Fermi wave vectors and exchange splitting from the dephasing of transverse spin

Problem

A model dilute ferromagnetic alloy with small exchange splitting fills the depths d > 0. Its parabolic majority and minority bands have spherical Fermi surfaces of radii ku > kd and an assumed common mass m = 1 mₑ. Transport is ballistic and transmission is unity. Transverse spin current enters with uniform weight over the minority disk q ≤ kd, where q is the wave vector parallel to the interface; other states are left out. With spin axis z along the majority spin and the incoming transverse spin current Q₀ polarized along x, define f(d) = (Qx − iQy)/Q₀.

These data are made for the exercise, with independent standard errors and error-free depths:

• Between d₁ = 100 nm and d₂ = 200 nm the continuous phase of f advances by Φ = 40.04 ± 0.05 rad.
• At d₂ the modulus of f is M = 0.0262 ± 0.0001.

Infer ku, kd and the exchange splitting E, with their errors.

Solution

1. Forward model

A state's two spin components have normal wave numbers a = √(ku² − q²) and b = √(kd² − q²). With Δ = a − b,

f(d) = (2/kd²) ∫ q exp(iΔd) dq, from 0 to kd.

Δ rises from δ = ku − kd at the centre to K = √(ku² − kd²) at the rim. Since a² − b² = K², we have b = (K²/Δ − Δ)/2. The weight is −d(b²)/kd², so

f(d) = ∫ w(Δ) exp(iΔd) dΔ, from δ to K, with w = (K⁴/Δ³ − Δ)/(2kd²). (1)

Here w(δ) = 2ku/(kd δ) and w(K) = 0. Integration by parts gives

f(d) = i [2ku/(kd δ d)] exp(iδd) + ρ. (2)

Because w′ < 0 and w″ > 0, a second integration by parts bounds the remainder: |ρ| ≤ 2|w′(δ)|/d². The leading term thus oscillates with wave number δ and decays as 1/d.

2. Inversion

Write r = ku/kd. The leading term of (2) yields

δ = Φ/(d₂ − d₁), r = Mδd₂/2,
kd = δ/(r − 1), ku = r kd,
E = ħ²(ku² − kd²)/(2m) = ħ²δ²(r + 1)/[2m(r − 1)].

3. Error propagation

Let ε(X) be a small relative change of X. Logarithmic differentiation gives, to first order,

ε(δ) = ε(Φ),
ε(r) = ε(Φ) + ε(M),
ε(kd) = −[ε(Φ) + r ε(M)]/(r − 1), (3)
ε(ku) = [(r − 2) ε(Φ) − ε(M)]/(r − 1),
ε(E) = [2 − 2r/(r² − 1)] ε(Φ) − [2r/(r² − 1)] ε(M).

The relative data errors are 0.12% for Φ and 0.38% for M. Adding their contributions in quadrature gives the model's parameters:

δ = 0.4004 ± 0.0005 nm⁻¹
r = 1.049 ± 0.004
kd = 8.2 ± 0.7 nm⁻¹
ku = 8.6 ± 0.7 nm⁻¹
E = 0.26 ± 0.02 eV

As r → 1 the amplitude in (2) tends to 2/(δd), which no longer contains kd. Accordingly (3) magnifies the relative error of M by r/(r − 1) = 21. This contribution dominates the 8.6% error of kd, although the difference δ is known to 0.12%.

The propagation of the error of M into kd is seen by plotting the modulus of the leading term of (2) against kd, with δ = 0.4004 nm⁻¹ and d₂ = 200 nm held fixed. The curve flattens toward the limit 2/(δd₂) = 0.0250 as kd grows. It therefore stays within the narrow interval M = 0.0262 ± 0.0001 over a wide range of kd, about ±0.7 nm⁻¹ around the inferred 8.2 nm⁻¹.

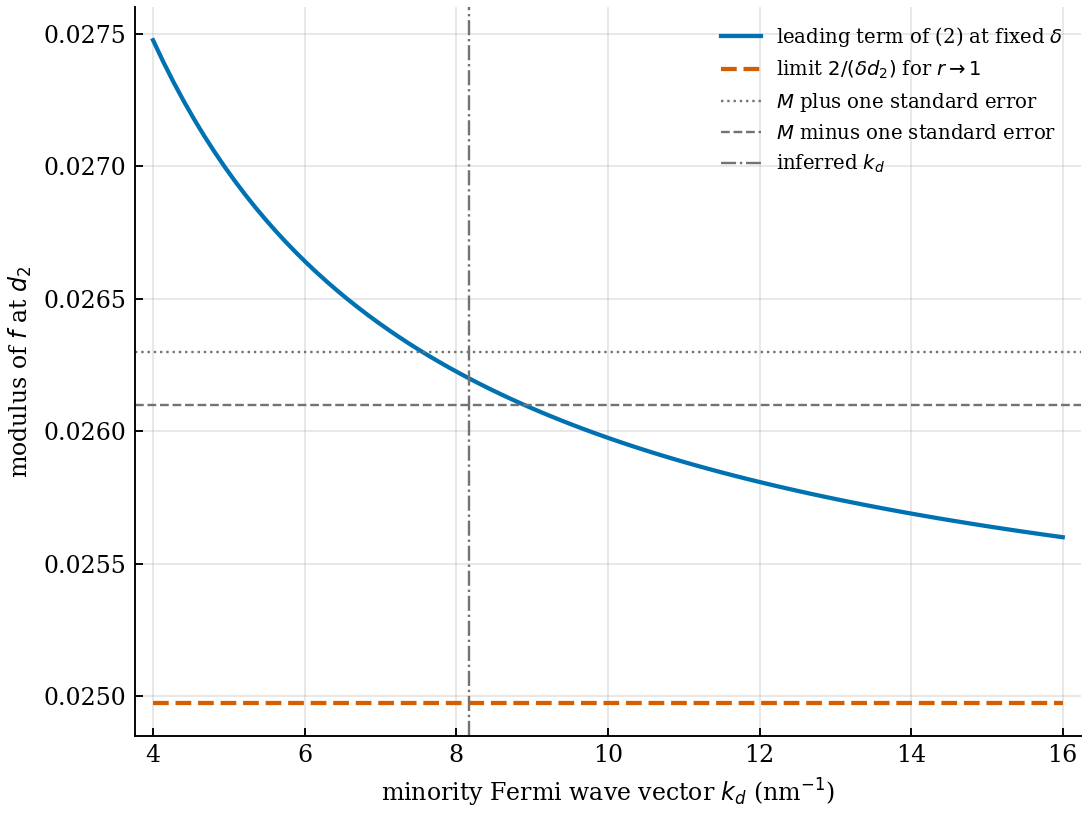

4. Check of the truncation

At the inferred parameters, numerical integration of (1) gives a phase advance larger than Φ by 0.037 rad and a modulus smaller than M by 0.11%. Both differences lie within the data errors. Correcting the data for them changes kd, through (3), by −0.6%, which is smaller in magnitude than its standard error.